\section{Apparent Richardson constant for a barrier linear in temperature}

\subsection{Conventions and premises}

Consider a planar contact between a metal and an n-type semiconductor at a uniform absolute temperature $T$. The elementary charge is $q>0$, Boltzmann's constant is $k$ and Planck's constant is $h$. The $z$ axis is normal to the interface and points from the semiconductor into the metal. The conduction-band edge rises from the bulk towards the interface, where it reaches its maximum, the barrier top. The barrier height $\phi_B$ is a voltage: $q\phi_B$ is the energy of the barrier top measured from the Fermi level $E_F$ of the metal. The bias $V$ is positive when the metal is positive, and the Fermi level of the semiconductor lies at $E_F+qV$. The current density $J$ is positive when the net flow of electrons is from the semiconductor into the metal.

The derivation rests on six premises.
\begin{itemize}
\item[(P1)] The electrons occupy one isotropic parabolic band with two spin states and an effective mass $m^*$ independent of $T$. At the barrier top an electron of momentum $\mathbf{p}$ has the energy $E_F+q\phi_B+p^2/2m^*$.
\item[(P2)] The current is carried by electrons that pass over the barrier top, and they pass without reflection. Tunnelling and other current paths are excluded from the model.
\item[(P3)] At the barrier top, states with $p_z>0$ are filled according to the Fermi--Dirac distribution of the semiconductor, and states with $p_z<0$ according to that of the metal.
\item[(P4)] Both Fermi levels lie far below the barrier top: $q\phi_B\gg kT$ and $q(\phi_B-V)\gg kT$.
\item[(P5)] The barrier height is uniform over the contact and independent of $V$.
\item[(P6)] In an interval $T_1\le T\le T_2$ the barrier height is linear in temperature,
\begin{equation}
\phi_B(T)=\phi_0-aT ,
\label{eq:linear}
\end{equation}
with constants $\phi_0$ and $a$. A barrier that rises with temperature has $a<0$.
\end{itemize}

\subsection{The current over the barrier}

By (P1) there are $2/h^3$ states per unit volume of space and of momentum, and an electron moves along $z$ with the velocity $p_z/m^*$. By (P2) and (P3), each of the two opposing electron streams then carries a current density of magnitude
\begin{equation}
j(\eta)=\frac{2q}{h^3}\int d^2p_\perp\int_0^\infty dp_z\,\frac{p_z}{m^*}\,
\frac{1}{1+\exp\left(p^2/2m^*kT-\eta\right)} ,
\label{eq:flux}
\end{equation}
where $\mathbf{p}_\perp$ is the momentum parallel to the interface and the sign of $p_z$ has been reversed for the stream leaving the metal. The parameter $\eta$ is the Fermi level of the emitting side, measured from the barrier top in units of $kT$. For the semiconductor and the metal it is, respectively,
\begin{equation}
\eta_s=-\frac{q(\phi_B-V)}{kT},\qquad \eta_m=-\frac{q\phi_B}{kT}.
\label{eq:eta}
\end{equation}
The integral is taken at fixed $T$, so $\phi_B$ is a constant in it, whatever its dependence on temperature.

Substitute $u=p_z^2/2m^*kT$ and $w=p_\perp^2/2m^*kT$. Then $(p_z/m^*)\,dp_z=kT\,du$ and, after integration over the direction of $\mathbf{p}_\perp$, $d^2p_\perp=2\pi m^*kT\,dw$. Equation~\eqref{eq:flux} becomes
\begin{equation}
j(\eta)=A^*T^2\int_0^\infty du\int_0^\infty\frac{dw}{1+e^{u+w-\eta}},
\qquad A^*=\frac{4\pi q m^*k^2}{h^3},
\label{eq:richardson}
\end{equation}
which defines the Richardson constant $A^*$. The integral over $w$ equals $\ln(1+e^{\eta-u})$, and the further substitution $t=\eta-u$ gives
\begin{equation}
j(\eta)=A^*T^2\int_{-\infty}^{\eta}\ln\left(1+e^t\right)dt .
\label{eq:stream}
\end{equation}
The net current density is the difference of the two streams,
\begin{equation}
J=j(\eta_s)-j(\eta_m)=A^*T^2\int_{\eta_m}^{\eta_s}\ln\left(1+e^t\right)dt .
\label{eq:net}
\end{equation}

For $\xi>0$, integration of the inequalities $1-\xi<1/(1+\xi)<1$ from zero gives $\xi-\xi^2/2<\ln(1+\xi)<\xi$. With $\xi=e^t$, the integrand of Eq.~\eqref{eq:net} therefore falls short of $e^t$ by a fraction less than $e^t/2$. Over the whole range of integration this fraction is less than
\begin{equation}
\delta=\frac{1}{2}\exp\left[\max(\eta_s,\eta_m)\right],
\label{eq:bound}
\end{equation}
and $\delta\ll1$ by (P4). Replacing the integrand by $e^t$, with a relative error below $\delta$, gives $J=A^*T^2(e^{\eta_s}-e^{\eta_m})$. With Eq.~\eqref{eq:eta} this reads
\begin{equation}
J=J_s\left(e^{qV/kT}-1\right),\qquad
J_s=A^*T^2\exp\left[-\frac{q\phi_B(T)}{kT}\right].
\label{eq:diode}
\end{equation}
By (P5) the saturation current density $J_s$ is independent of $V$. At each temperature it can thus be found from the current at any nonzero bias that satisfies (P4).

\subsection{Slope and intercept of the Richardson plot}

The Richardson plot has the coordinates
\begin{equation}
x=\frac{1}{T},\qquad y=\ln\frac{J_s}{A_uT^2},
\label{eq:coords}
\end{equation}
where the unit $A_u=1~\mathrm{A\,cm^{-2}\,K^{-2}}$ makes the argument of the logarithm a pure number. In these coordinates Eq.~\eqref{eq:diode} is
\begin{equation}
y=\ln\frac{A^*}{A_u}-\frac{q}{k}\,x\,\phi_B(1/x).
\label{eq:plot}
\end{equation}
The apparent barrier $\phi_{\mathrm{app}}$ and the apparent Richardson constant $A_{\mathrm{app}}$ are defined by writing a straight line in this plot as
\begin{equation}
y=\ln\frac{A_{\mathrm{app}}}{A_u}-\frac{q\phi_{\mathrm{app}}}{k}\,x .
\label{eq:apparent}
\end{equation}
For a barrier independent of temperature, comparison with Eq.~\eqref{eq:plot} gives $\phi_{\mathrm{app}}=\phi_B$ and $A_{\mathrm{app}}=A^*$.

Now impose (P6). The exponent of $J_s$ separates into two terms,
\begin{equation}
-\frac{q\phi_B(T)}{kT}=-\frac{q\phi_0}{kT}+\frac{qa}{k}.
\label{eq:split}
\end{equation}
The temperature has cancelled from the second term, which therefore acts as a constant factor in the current:
\begin{equation}
J_s=A^*e^{qa/k}\,T^2\exp\left(-\frac{q\phi_0}{kT}\right),\qquad
y=\ln\frac{A^*}{A_u}+\frac{qa}{k}-\frac{q\phi_0}{k}\,x .
\label{eq:line}
\end{equation}
The plot is a straight line of slope $-q\phi_0/k$, and its extrapolation to $x=0$ has the intercept $\ln(A^*/A_u)+qa/k$. Comparison with Eq.~\eqref{eq:apparent} gives the result,
\begin{equation}
\phi_{\mathrm{app}}=\phi_0,\qquad
A_{\mathrm{app}}=A^*\exp\left(\frac{qa}{k}\right),
\label{eq:result}
\end{equation}
valid under (P1)--(P6) for a plot made in the interval $T_1\le T\le T_2$.

The linear term thus displaces the line vertically by $qa/k$ and leaves its slope unchanged. A barrier that falls with temperature gives $A_{\mathrm{app}}>A^*$, and one that rises gives $A_{\mathrm{app}}<A^*$. The barrier read from the slope differs from the barrier at the temperature of measurement by $\phi_{\mathrm{app}}-\phi_B(T)=aT$. Since (P6) makes no statement outside the interval, $\phi_0$ is the linear extrapolation of the barrier to $T=0$ and need not equal the barrier at that temperature.

\subsection{What a straight plot determines}

For the converse, drop (P6) and let $\phi_B(T)$ be any twice differentiable function, with primes denoting derivatives with respect to $T$. Because $d/dx=-T^2\,d/dT$, differentiating Eq.~\eqref{eq:plot} once and then again gives
\begin{equation}
\frac{dy}{dx}=-\frac{q}{k}\left(\phi_B-T\phi_B'\right),\qquad
\frac{d^2y}{dx^2}=-\frac{q}{k}\,T^3\phi_B'' .
\label{eq:derivs}
\end{equation}
The tangent to the plot at a given point meets the axis $x=0$ at $y-x\,dy/dx=\ln(A^*/A_u)-q\phi_B'/k$. Applying the definition \eqref{eq:apparent} to this tangent yields the local values
\begin{equation}
\phi_{\mathrm{app}}(T)=\phi_B-T\phi_B',\qquad
A_{\mathrm{app}}(T)=A^*\exp\left(-\frac{q\phi_B'}{k}\right),
\label{eq:local}
\end{equation}
which reduce to Eq.~\eqref{eq:result} for the barrier of Eq.~\eqref{eq:linear}. By Eq.~\eqref{eq:derivs}, the second derivative of the plot vanishes throughout an interval if and only if $\phi_B''$ does. Under (P1)--(P5), a straight Richardson plot therefore establishes that the barrier is linear in $T$, and it leaves the coefficient $a$ open.

Indeed, for any constant $b$ the replacement
\begin{equation}
a\to a+b,\qquad A^*\to A^*e^{-qb/k}
\label{eq:invariance}
\end{equation}
at fixed $\phi_0$ leaves $J_s$ in Eq.~\eqref{eq:line} unchanged, and with it the current of Eq.~\eqref{eq:diode} at every bias and temperature. Currents described by these equations fix $\phi_0$ and the product $A^*e^{qa/k}$, but they cannot separate the two factors. If $m^*$, and hence $A^*$, is known independently, the coefficient and the barrier follow from Eqs.~\eqref{eq:result} and \eqref{eq:diode}:
\begin{equation}
a=\frac{k}{q}\ln\frac{A_{\mathrm{app}}}{A^*},\qquad
\phi_B(T)=\frac{kT}{q}\ln\frac{A^*T^2}{J_s}.
\label{eq:inverse}
\end{equation}
Using a value of $A^*$ that is too large by a factor $r$ shifts the inferred $a$ by $-(k/q)\ln r$. If instead the barrier is taken to be constant and the intercept is converted into a mass through Eq.~\eqref{eq:richardson}, the proportionality of $A^*$ to $m^*$ gives the apparent mass
\begin{equation}
m_{\mathrm{app}}=m^*e^{qa/k}.
\label{eq:mass}
\end{equation}

\subsection{Numerical illustration: a model of Pd on n-GaN}

Take a model of a Pd contact on n-GaN that obeys (P1)--(P6) from $T_1=300$~K to $T_2=500$~K. Its assumed parameters are an effective mass $m^*=0.2\,m_e$, where $m_e$ is the free-electron mass, an extrapolated barrier $\phi_0=0.9$~V, and a coefficient $a=-0.2$~mV/K, so that the barrier rises with temperature. All the numbers below belong to this model.

Equation~\eqref{eq:richardson} gives $A^*=24.0~\mathrm{A\,cm^{-2}\,K^{-2}}$. For biases up to $0.3$~V, the bound \eqref{eq:bound} is largest at the highest bias and temperature, where $\delta=4.4 \times 10^{-8}$. Table~\ref{tab:richardson} lists the barrier from Eq.~\eqref{eq:linear}, the saturation current density from Eq.~\eqref{eq:diode} and the ordinate from Eq.~\eqref{eq:coords}.

\begin{table}[ht]
\centering
\caption{Points of the Richardson plot for the model contact.}
\label{tab:richardson}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $10^3/T$ (K$^{-1}$) & $\phi_B$ (V) & $J_s$ (A\,cm$^{-2}$) & $y$ \\
\hline
$300$ & $3.333$ & $0.960$ & $1.61 \times 10^{-10}$ & $-33.955$ \\
$350$ & $2.857$ & $0.970$ & $3.17 \times 10^{-8}$ & $-28.982$ \\
$400$ & $2.500$ & $0.980$ & $1.73 \times 10^{-6}$ & $-25.252$ \\
$450$ & $2.222$ & $0.990$ & $3.98 \times 10^{-5}$ & $-22.350$ \\
$500$ & $2.000$ & $1.000$ & $5.00 \times 10^{-4}$ & $-20.030$ \\
\hline
\end{tabular}
\end{table}

The line through the first and last points passes through the other three. Its slope is $-1.044 \times 10^{4}$~K and its intercept is $0.859$, so that Eq.~\eqref{eq:apparent} gives
\begin{equation}
\phi_{\mathrm{app}}=0.900~\mathrm{V},\qquad
A_{\mathrm{app}}=2.36~\mathrm{A\,cm^{-2}\,K^{-2}} .
\label{eq:numbers}
\end{equation}
These values agree with Eq.~\eqref{eq:result}, in which $qa/k=-2.32$ and $e^{qa/k}=0.0982$. The slope returns $\phi_0$, which lies below the model's barrier by $60$~mV at $T_1$ and by $100$~mV at $T_2$. The intercept returns about a tenth of $A^*$, and reading it as a mass through Eq.~\eqref{eq:mass} gives $m_{\mathrm{app}}=0.0196\,m_e$ in place of the assumed $0.2\,m_e$. Combining the barrier from the slope with $A^*$ instead of $A_{\mathrm{app}}$ overestimates the saturation current density by the factor $e^{-qa/k}=10.2$ at every temperature of the interval.

How does a barrier that rises linearly with temperature show itself in the Richardson plot? The figure compares the line through the tabulated points ($\phi_0=0.9$~V, $a=-0.2$~mV/K), extrapolated to $1/T=0$, with the line for a constant barrier $\phi_0$ and the same $A^*$. The two are parallel, so the temperature dependence appears only as the vertical displacement $qa/k=-2.32$, which lowers the intercept from $\ln(A^*/A_u)=3.18$ to $\ln(A_{\mathrm{app}}/A_u)=0.86$.

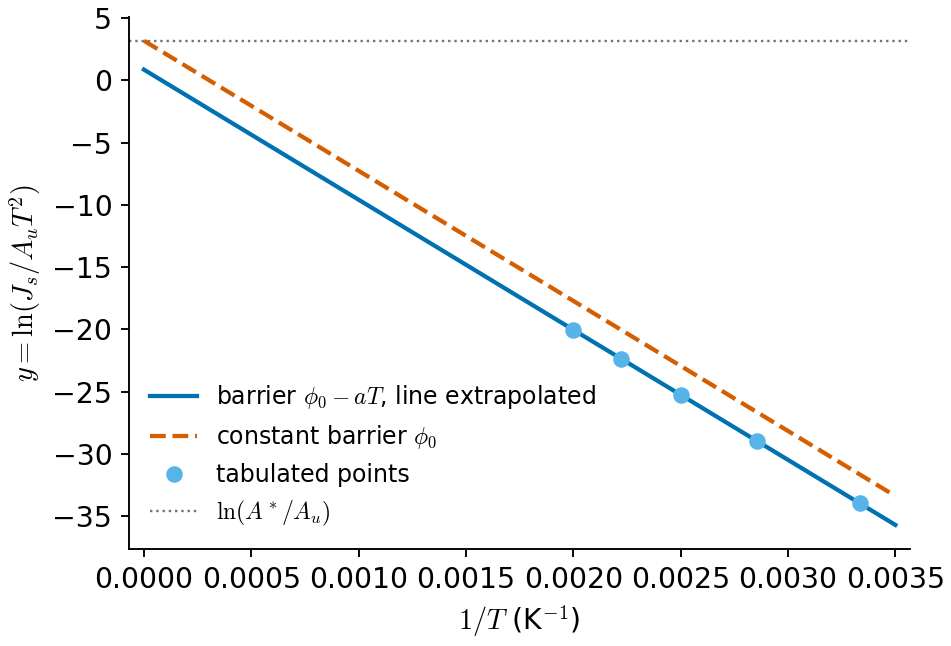

